\section*{Critical supersaturation for wurtzite nucleation}

\textbf{Student.} Wurtzite stacking costs an energy $\psi$ per GaAs pair. Once the liquid supplies $\Delta\mu>\psi$, the cost is paid. Why should the threshold lie any higher?

\textbf{Lecturer.} Because $\Delta\mu>\psi$ says that a large wurtzite nucleus gains energy. It doesn't compare the two barriers. Let $\Delta\mu>0$ be the chemical potential of a pair in the droplet minus that in zinc-blende GaAs, held fixed while a nucleus forms. Let $\psi>0$ be the extra free energy of a pair in wurtzite position. A nucleus one monolayer high, with $N$ pairs of area $s$ each, has perimeter $\eta\sqrt{sN}$. Both nuclei sit at the triple line with the same shape, so $\eta$ and $s$ are common to them. The effective edge energy $G_j$, per unit length, is the average over the whole perimeter, including the part on the triple line, and doesn't depend on $N$. Then
\begin{equation}
\Delta G_j(N)=-N(\Delta\mu-\psi_j)+\eta\sqrt{sN}\,G_j,
\qquad \psi_{\mathrm{ZB}}=0,\quad \psi_{\mathrm{WZ}}=\psi .
\label{eq:free}
\end{equation}

\textbf{Student.} And the barrier is the maximum over $N$?

\textbf{Lecturer.} Yes, with $N$ treated as continuous. For $\Delta\mu>\psi_j$ the derivative vanishes at $N_j^*=\eta^2 sG_j^2/[4(\Delta\mu-\psi_j)^2]$. The second derivative is negative, so this is a maximum, and inserting it gives
\begin{equation}
B_j=\frac{k_j}{\Delta\mu-\psi_j},\qquad k_j=\frac{\eta^2 s\,G_j^2}{4}.
\label{eq:barrier}
\end{equation}
Write $r=G_{\mathrm{WZ}}/G_{\mathrm{ZB}}$, so that $k_{\mathrm{WZ}}/k_{\mathrm{ZB}}=r^2$. The wurtzite barrier is lower when $r^2\Delta\mu<\Delta\mu-\psi$. For $r<1$ this means
\begin{equation}
\Delta\mu>\Delta\mu_c=\frac{\psi}{1-r^2}.
\label{eq:threshold}
\end{equation}
Since $r>0$, $\Delta\mu_c$ exceeds $\psi$. For $r\ge 1$ the inequality has no solution with $\Delta\mu>0$: the stacking cost then has no edge saving to offset it.

\textbf{Student.} Fine, but nobody hands me $\psi$ and $r$.

\textbf{Lecturer.} Then infer them. Suppose a nucleation calculation for a model self-catalysed GaAs wire returns the barriers below, at one moment after the Ga beam opens and one after it closes. The values are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lccc}
Moment & $\Delta\mu$ (meV) & $B_{\mathrm{WZ}}$ (eV) & $B_{\mathrm{ZB}}$ (eV)\\
\hline
1: shut-down & 160 & 3.97 & 3.75\\
2: start-up & 320 & 1.82 & 1.88
\end{tabular}
\end{center}

Each barrier has an independent standard error $\sigma=0.01$ eV, rounding included. The two $\Delta\mu$ are settings of the calculation and carry no error.

\textbf{Student.} Wurtzite has the higher barrier at shut-down and the lower one at start-up. So I know the threshold is in between. How do I get closer without a fit?

\textbf{Lecturer.} Write $x_i$ for $\Delta\mu$ at moment $i$, and $B_i$ and $C_i$ for the wurtzite and zinc-blende barriers there. Equation~\eqref{eq:barrier} gives $B_1(x_1-\psi)=B_2(x_2-\psi)=k_{\mathrm{WZ}}$. Solving these two equations, and using $C_1$ for zinc blende,
\begin{equation}
\psi=\frac{B_1x_1-B_2x_2}{B_1-B_2},\qquad
k_{\mathrm{WZ}}=\frac{B_1B_2(x_2-x_1)}{B_1-B_2},\qquad
k_{\mathrm{ZB}}=C_1x_1 .
\label{eq:inverse}
\end{equation}
The data give $\psi=24.6$ meV, $k_{\mathrm{WZ}}=0.538$ eV$^2$ and $k_{\mathrm{ZB}}=0.600$ eV$^2$. Hence $r=\sqrt{k_{\mathrm{WZ}}/k_{\mathrm{ZB}}}=0.9467$, and equation~\eqref{eq:threshold} gives $\Delta\mu_c=237$ meV.

\textbf{Student.} Three parameters from three numbers. They reproduce those three numbers by construction, so that agreement is no test.

\textbf{Lecturer.} The fourth number tests the zinc-blende part. The model predicts $C_2=k_{\mathrm{ZB}}/x_2=1.875$ eV, and the table differs from that by 5.0 meV. The prediction inherits the error $\sigma x_1/x_2$ from $C_1$, so the difference has standard error $\sigma\sqrt{1+(x_1/x_2)^2}=11$ meV. The reading agrees within it. The wurtzite part has two readings and two parameters, so these data leave it untested.

The plot below shows the barrier difference $B_{\mathrm{WZ}}-B_{\mathrm{ZB}}$ against $\Delta\mu$, with $\psi=24.6$ meV, $k_{\mathrm{WZ}}=0.538$ eV$^2$ and $k_{\mathrm{ZB}}=0.600$ eV$^2$ held fixed; the points are the differences of the tabulated barriers. The curve crosses zero at $\Delta\mu_c=237$ meV, with zinc blende having the lower barrier to the left and wurtzite to the right.

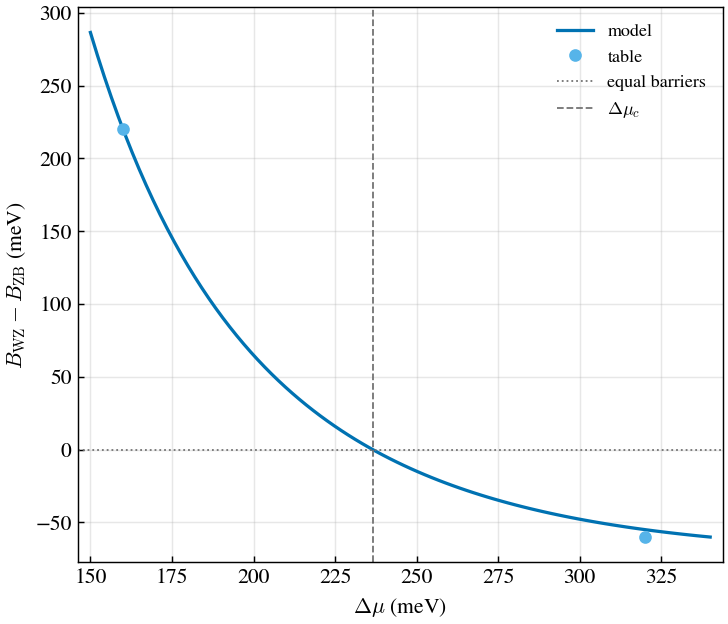

\textbf{Student.} Now the errors. I find those of $\psi$ and $r$, then combine them in quadrature in equation~\eqref{eq:threshold}.

\textbf{Lecturer.} The first step is right. Differentiate the two equations $B_i(x_i-\psi)=k_{\mathrm{WZ}}$ and solve for the changes. With $D=B_1-B_2$,
\begin{align}
d\psi&=\frac{(x_1-\psi)\,dB_1-(x_2-\psi)\,dB_2}{D},\label{eq:dpsi}\\
dk_{\mathrm{WZ}}&=\frac{-B_2(x_1-\psi)\,dB_1+B_1(x_2-\psi)\,dB_2}{D}.\label{eq:dk}
\end{align}
Also $dk_{\mathrm{ZB}}=x_1\,dC_1$, and $2\,dr/r=dk_{\mathrm{WZ}}/k_{\mathrm{WZ}}-dk_{\mathrm{ZB}}/k_{\mathrm{ZB}}$. Adding the independent contributions in quadrature,
\begin{equation}
\psi=(24.6\pm 1.5)\ \mathrm{meV},\qquad
r=0.9467\pm 0.0051.
\end{equation}

\textbf{Student.} And the second step?

\textbf{Lecturer.} It treats $\psi$ and $r$ as independent, but both contain $B_1$ and $B_2$. Raise $B_2$: equation~\eqref{eq:dpsi} lowers $\psi$, while equation~\eqref{eq:dk} raises $k_{\mathrm{WZ}}$ and so $r$. Since $\Delta\mu_c$ increases with both $\psi$ and $r$, the two effects oppose each other. Raising $B_1$ reverses both signs, and they oppose each other again.

\textbf{Student.} So how do I keep track of that?

\textbf{Lecturer.} Go back to the data. Write the threshold as $k_{\mathrm{ZB}}(\Delta\mu_c-\psi)=k_{\mathrm{WZ}}\Delta\mu_c$ and differentiate:
\begin{equation}
d\Delta\mu_c=\frac{k_{\mathrm{ZB}}\,d\psi+\Delta\mu_c\,dk_{\mathrm{WZ}}-(\Delta\mu_c-\psi)\,dk_{\mathrm{ZB}}}{k_{\mathrm{ZB}}-k_{\mathrm{WZ}}}.
\end{equation}
Inserting the changes above gives one coefficient per reading:
\begin{align}
g_1=\frac{\partial\Delta\mu_c}{\partial B_1}&=\frac{(x_1-\psi)(k_{\mathrm{ZB}}-B_2\Delta\mu_c)}{D\,(k_{\mathrm{ZB}}-k_{\mathrm{WZ}})}=0.171,\\
g_2=\frac{\partial\Delta\mu_c}{\partial B_2}&=\frac{(x_2-\psi)(B_1\Delta\mu_c-k_{\mathrm{ZB}})}{D\,(k_{\mathrm{ZB}}-k_{\mathrm{WZ}})}=0.748,\\
g_3=\frac{\partial\Delta\mu_c}{\partial C_1}&=-\frac{x_1(\Delta\mu_c-\psi)}{k_{\mathrm{ZB}}-k_{\mathrm{WZ}}}=-0.544.
\end{align}
The readings are independent, so the standard error is $\sigma\sqrt{g_1^2+g_2^2+g_3^2}=9.4$ meV. Your shortcut gives 26 meV, more than twice as much.

\textbf{Student.} You divide by $k_{\mathrm{ZB}}-k_{\mathrm{WZ}}$, a small difference. Why trust a first-order formula there?

\textbf{Lecturer.} Test it on the reading with the largest coefficient. Raise $B_2$ by $\sigma$ and repeat the whole inversion: $\Delta\mu_c$ moves by 8.2 meV, whereas the first-order term $g_2\sigma$ is 7.5 meV. The difference between these shifts is smaller than the standard error we quote. The inferred threshold is therefore
\begin{equation}
\Delta\mu_c=(237\pm 9.4)\ \mathrm{meV}.
\end{equation}

\textbf{Student.} So wurtzite wins at the start-up moment?

\textbf{Lecturer.} In this model its barrier is lower there, and $x_2$ lies more than five standard errors above the threshold. If the two nucleation rates have equal prefactors and follow $\exp(-B_j/k_{\mathrm B}T)$ at the same temperature, wurtzite also nucleates at the higher rate. At the shut-down moment $x_1$ lies more than five standard errors below the threshold, and the same premises favour zinc blende.